# Appendix A. The Callen–Welton fluctuation–dissipation theorem

## A.1 Conventions and statement

A system with Hamiltonian $H_0$ is prepared in the remote past in the canonical state $\rho_0=e^{-\beta H_0}/Z$, with $\beta=1/k_BT$ and finite $Z$. Brackets $\langle\cdots\rangle$ denote averages in $\rho_0$. Let $A$ be a Hermitian observable with finite $\langle A^2\rangle$, and write $\delta A=A-\langle A\rangle$ and $A(t)=e^{iH_0t/\hbar}Ae^{-iH_0t/\hbar}$. A real classical force $f(t)$ couples to $A$ through

$$H(t)=H_0-f(t)A .$$

To first order in $f$, the shift $a(t)$ of the mean of $A$ defines a real response function, which vanishes for negative argument:

$$a(t)=\int_{-\infty}^{\infty}\chi(t-t')f(t')\,dt'. \tag{A1}$$

Fourier transforms follow the convention $\chi(\omega)=\int\chi(t)e^{i\omega t}dt$ and are understood as distributions. Since $\chi(t)$ is real, $\chi(-\omega)=\chi(\omega)^*$, so $\chi''=\operatorname{Im}\chi$ is odd in $\omega$. The correlation function and its spectrum are

$$C(t)=\langle\delta A(t)\,\delta A(0)\rangle,\qquad S(\omega)=\int_{-\infty}^{\infty}C(t)e^{i\omega t}dt. \tag{A2}$$

The theorem states that, for $\omega\neq0$,

$$\boxed{\chi''(\omega)=\frac{1-e^{-\beta\hbar\omega}}{2\hbar}\,S(\omega).} \tag{A3}$$

Two further forms follow from it. Because $\chi''$ is odd, (A3) gives $S(\omega)=2\hbar\chi''(\omega)/(1-e^{-\beta\hbar\omega})$ and $S(-\omega)=2\hbar\chi''(\omega)/(e^{\beta\hbar\omega}-1)$. Their mean is the symmetrised spectrum

$$\bar S(\omega)=\frac{S(\omega)+S(-\omega)}{2}=\hbar\coth\!\left(\frac{\beta\hbar\omega}{2}\right)\chi''(\omega). \tag{A4}$$

The variance is $C(0)=\int\bar S(\omega)\,d\omega/2\pi$. If $C(t)$ has a long-time average $C_0$, the spectrum contains a static term $2\pi C_0\,\delta(\omega)$. Separating this term and using the evenness of $\bar S$ gives the dynamic part of the variance,

$$\langle\delta A^2\rangle-C_0=\frac{\hbar}{\pi}\int_{0^+}^{\infty}\coth\!\left(\frac{\beta\hbar\omega}{2}\right)\chi''(\omega)\,d\omega. \tag{A5}$$

It therefore suffices to derive (A3).

## A.2 First derivation: causal response and complex time

In the interaction picture the von Neumann equation reads

$$\frac{d\rho_I}{dt}=\frac{i}{\hbar}f(t)\,[A(t),\rho_I].$$

Replacing $\rho_I$ by $\rho_0$ on the right and integrating gives the first-order change

$$\delta\rho_I(t)=\frac{i}{\hbar}\int_{-\infty}^{t}f(t')\,[A(t'),\rho_0]\,dt'.$$

The shift is $a(t)=\operatorname{Tr}\{A(t)\,\delta\rho_I(t)\}$. Cyclicity of the trace turns $\operatorname{Tr}\{A(t)[A(t'),\rho_0]\}$ into $\langle[A(t),A(t')]\rangle$, which is a function of $t-t'$ because $\rho_0$ commutes with $H_0$. The constant $\langle A\rangle$ drops out of the commutator. Comparison with (A1) yields the Kubo formula

$$\chi(t)=\frac{i}{\hbar}\,\theta(t)\,[C(t)-C(-t)], \tag{A6}$$

where $\theta$ is the unit step and $C(-t)=\langle\delta A(0)\,\delta A(t)\rangle$.

The bracket in (A6) is odd in $t$, so $\chi(t)-\chi(-t)=(i/\hbar)[C(t)-C(-t)]$ for either sign of $t$. The transform of the left side is $\chi(\omega)-\chi(-\omega)=2i\chi''(\omega)$. Hence

$$\chi''(\omega)=\frac{S(\omega)-S(-\omega)}{2\hbar}. \tag{A7}$$

To relate the two spectra, continue $C$ to complex time:

$$C(t-i\tau)=\frac1Z\operatorname{Tr}\left\{e^{-(\beta-\tau/\hbar)H_0}\,\delta A(t)\,e^{-\tau H_0/\hbar}\,\delta A\right\}.$$

For $0\le\tau\le\hbar\beta$ neither exponential grows with energy, and Hölder's inequality for traces bounds the modulus by $C(0)$. The function is analytic inside this strip and continuous up to its edges. At $\tau=\hbar\beta$ the first exponential is the identity, and a cyclic permutation gives the Kubo–Martin–Schwinger (KMS) condition

$$C(t-i\hbar\beta)=\langle\delta A(0)\,\delta A(t)\rangle=C(-t). \tag{A8}$$

It follows that

$$S(-\omega)=\int C(-t)e^{i\omega t}dt=\int C(t-i\hbar\beta)e^{i\omega t}dt.$$

Put $z=t-i\hbar\beta$, so that $e^{i\omega t}=e^{-\beta\hbar\omega}e^{i\omega z}$, and insert a factor $e^{-\epsilon z^2}$ with $\epsilon>0$. Since $C$ is bounded, this factor removes the contributions from the distant ends of the strip, and Cauchy's theorem moves the path onto the real axis. The limit $\epsilon\to0$ gives

$$S(-\omega)=e^{-\beta\hbar\omega}S(\omega). \tag{A9}$$

Substitution of (A9) into (A7) gives (A3).

## A.3 Second derivation: energy absorbed from a pulse

Let $f(t)$ be a smooth pulse that decays rapidly as $t\to\pm\infty$, with transform $\tilde f(\omega)$. The mean energy $W$ that it leaves in the system is calculated in two ways, each to second order in $f$.

**Work done by the force.** Under unitary evolution the mean energy changes at the rate given by the mean of $\partial H/\partial t$, namely $-\dot f(t)\,[\langle A\rangle+a(t)]$. The constant term integrates to zero over the pulse. Integration by parts, (A1) and Parseval's theorem give

$$W=\int f(t)\,\dot a(t)\,dt=\int\frac{d\omega}{2\pi}\,(-i\omega)\,\chi(\omega)\,|\tilde f(\omega)|^2.$$

Both $\operatorname{Re}\chi$ and $|\tilde f|^2$ are even, so the real part of $\chi$ cancels and

$$W=\frac1\pi\int_0^\infty\omega\,\chi''(\omega)\,|\tilde f(\omega)|^2\,d\omega. \tag{A10}$$

**Energy carried by transitions.** Let $H_0|n\rangle=E_n|n\rangle$, with populations $p_n=e^{-\beta E_n}/Z$, and define $\omega_{mn}=(E_m-E_n)/\hbar$ and $A_{mn}=\langle m|A|n\rangle$. For a system starting in $|n\rangle$, first-order perturbation theory gives the final amplitude of another state $|m\rangle$ as

$$c_{mn}=\frac{i}{\hbar}A_{mn}\int f(t)\,e^{i\omega_{mn}t}dt=\frac{i}{\hbar}A_{mn}\tilde f(\omega_{mn}).$$

The transition has probability $|c_{mn}|^2$ and transfers the energy $\hbar\omega_{mn}$. Terms with $E_m=E_n$ transfer none, so second-order corrections to their amplitudes do not enter $W$. Upward and downward transitions between two states have equal probabilities, because $A$ is Hermitian and $f$ is real. Collecting them in pairs gives

$$W=\frac1\hbar\sum_{E_m>E_n}(p_n-p_m)\,\omega_{mn}\,|A_{mn}|^2\,|\tilde f(\omega_{mn})|^2. \tag{A11}$$

**Comparison.** Equations (A10) and (A11) hold for every such pulse, and $|\tilde f|^2$ can be concentrated around any chosen positive frequency. The kernels that multiply it must therefore agree:

$$\chi''(\omega)=\frac{\pi}{\hbar}\sum_{m,n}(p_n-p_m)\,|A_{mn}|^2\,\delta(\omega-\omega_{mn}). \tag{A12}$$

Both sides are odd, so (A12) extends to negative frequencies.

Inserting a complete set of states in (A2) gives $C(t)=\sum_{m,n}p_n|\delta A_{mn}|^2e^{-i\omega_{mn}t}$, and thus

$$S(\omega)=2\pi\sum_{m,n}p_n\,|\delta A_{mn}|^2\,\delta(\omega-\omega_{mn}). \tag{A13}$$

For $\omega\ne0$ the contributing states are distinct, so $\delta A_{mn}=A_{mn}$. On the support of each delta function the canonical populations satisfy $p_n-p_m=p_n(1-e^{-\beta\hbar\omega})$. This factor comes out of the sum in (A12), and the remaining sum is $S(\omega)/2\pi$ by (A13). The result is again (A3).

## A.4 What each route assumes

**Shared premises.** Both routes take the response to first order in a force coupled to the observed operator. Both take the evolution to be unitary, so any heat bath is part of $H_0$. Neither uses time-reversal symmetry or a harmonic Hamiltonian.

**First route.** Equations (A6) and (A7) require a stationary initial state and determine the whole response function, including its reactive part. Temperature enters through the KMS condition. The step from (A8) to (A9) uses boundedness and analyticity in the strip and makes no reference to eigenstates. It therefore applies to any correlation function with these properties, whether its spectrum is discrete or continuous.

**Second route.** This route postulates the linear relation (A1) and obtains its dissipative part from energy conservation, without continuation to complex time. It requires discrete stationary states and an initial density matrix diagonal in them. Equations (A12) and (A13) hold for arbitrary populations. Temperature enters through the ratios $p_m/p_n$ of the pairs that $A$ connects.

For two levels with lower and upper populations $p_0$ and $p_1$, these equations give

$$\frac{\bar S}{\hbar\chi''}=\frac{p_0+p_1}{p_0-p_1}$$

as the ratio of line weights at the transition frequency. This equals the factor in (A4) when $p_1/p_0=e^{-\beta\hbar\omega}$, and it is negative for an inverted population. Stationarity alone thus does not imply the theorem.

**The static part.** By (A13),

$$C_0=\sum_{E_m=E_n}p_n|\delta A_{mn}|^2.$$

These terms cancel in (A12), so $\chi''$ does not determine $C_0$. For example, $A=H_0$ has $\chi''=0$, and its whole variance is static.

## A.5 Mean-square displacement of copper

Take $N$ atoms of mass $M$ on a cubic Bravais lattice with harmonic forces, periodic boundaries and a fixed centre of mass. Let $A=u_x$ be one Cartesian displacement component of one atom. In real, mass-weighted normal coordinates, $u_x=M^{-1/2}\sum_se_sQ_s$, with $\sum_se_s^2\to1$ as $N\to\infty$. Each $Q_s$ changes a phonon number by one and hence changes the energy, so $C_0=0$.

A force $f$ on this atom drives the mean coordinates according to $\ddot Q_s+\omega_s^2Q_s=e_sf/\sqrt M$. The causal solution gives

$$\chi(\omega)=\frac1M\sum_s\frac{e_s^2}{\omega_s^2-(\omega+i0)^2},\qquad \chi''(\omega)=\frac{\pi g(\omega)}{2M\omega}\quad(\omega>0),$$

where $g(\omega)=\sum_se_s^2\,\delta(\omega-\omega_s)$. Equation (A5) becomes

$$\langle u_x^2\rangle=\frac{\hbar}{2M}\int_0^\infty\frac{g(\omega)}{\omega}\coth\!\left(\frac{\beta\hbar\omega}{2}\right)d\omega. \tag{A14}$$

For $N\to\infty$ we assume a Debye spectrum, $g=3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta/\hbar$, with $\Theta$ independent of temperature. Writing $\coth(x/2)=1+2/(e^x-1)$ gives

$$\langle u_x^2\rangle=u_0^2\left[1+4\left(\frac T\Theta\right)^2\int_0^{\Theta/T}\frac{x\,dx}{e^x-1}\right],\qquad u_0^2=\frac{3\hbar^2}{4Mk_B\Theta}. \tag{A15}$$

As $T\to0$ the integral tends to $\pi^2/6$, so the thermal addition to the zero-point value $u_0^2$ approaches $(2\pi^2/3)(T/\Theta)^2u_0^2$. At high temperature, the expansion $\coth z=1/z+z/3+\dots$ in (A14) gives

$$\langle u_x^2\rangle=u_{\rm cl}^2\left[1+\frac1{36}\left(\frac\Theta T\right)^2+\dots\right],\qquad u_{\rm cl}^2=\frac{3k_BT}{M\omega_D^2}.$$

The classical value $u_{\rm cl}^2$ is a lower bound, because $\coth z>1/z$ for $z>0$.

The thermal distribution of a harmonic displacement is Gaussian, and cubic symmetry makes it isotropic. The elastic intensity at wave-vector transfer $\mathbf q$ therefore carries the Debye–Waller factor

$$D=|\langle e^{i\mathbf q\cdot\mathbf u}\rangle|^2=e^{-q^2\langle u_x^2\rangle}=e^{-Bq^2/8\pi^2},\qquad B\equiv8\pi^2\langle u_x^2\rangle.$$

For copper we take $M$ = 63.546 amu and the compiled value $\Theta$ = 343 K (listed by Wikipedia, temperature not stated). The harmonic Debye model then gives $u_0^2$ = 16.7 pm² and the following values, with $D$ evaluated at a chosen $q$ = 5 Å⁻¹.

| $T$ (K) | $\langle u_x^2\rangle$ (pm²) | $u_{\rm cl}^2$ (pm²) | $B$ (Å²) | $D$ |
|---|---|---|---|---|
| 4 | 16.7 | 0.779 | 0.132 | 0.959 |
| 20 | 17.1 | 3.89 | 0.135 | 0.958 |
| 50 | 19.0 | 9.73 | 0.150 | 0.954 |
| 100 | 25.2 | 19.5 | 0.199 | 0.939 |
| 200 | 42.0 | 38.9 | 0.332 | 0.900 |
| 300 | 60.5 | 58.4 | 0.478 | 0.860 |

At 4 K the model's mean-square displacement lies 0.089% above the zero-point value and is 21.5 times the classical value. At 300 K it exceeds the classical value by 3.6%. Since $\chi''$ of the harmonic crystal is independent of temperature, the growth by a factor of 3.62 between these temperatures comes from the thermal factor in (A5).

A broad bend joins the zero-point plateau to a nearly linear rise when $\langle u_x^2\rangle$ from (A15) is plotted against $T$ for copper, with $M$ = 63.546 amu and $\Theta$ = 343 K held fixed. The bend lies around $T=\Theta/4$ = 86 K, where the classical line $u_{\rm cl}^2$ crosses $u_0^2$. The full curve stays above both limits and approaches the classical line as the temperature rises.

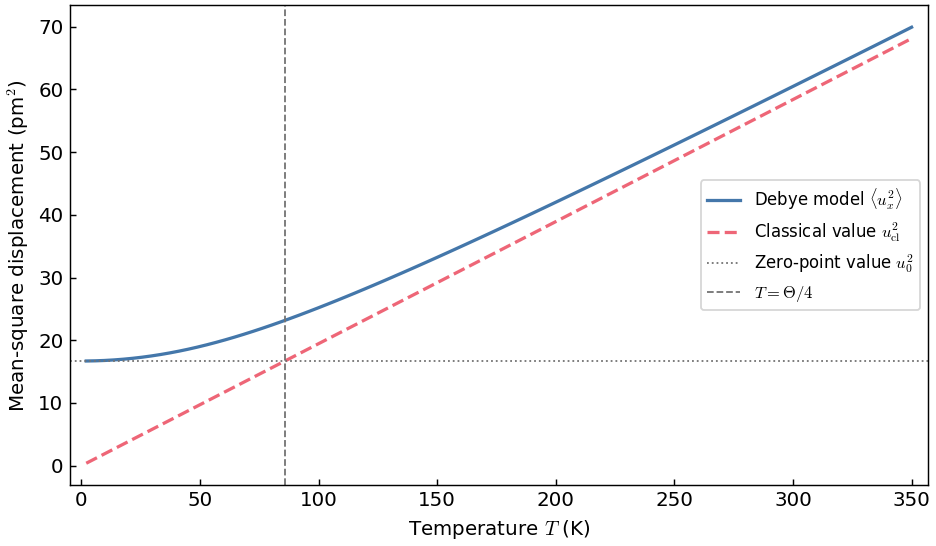

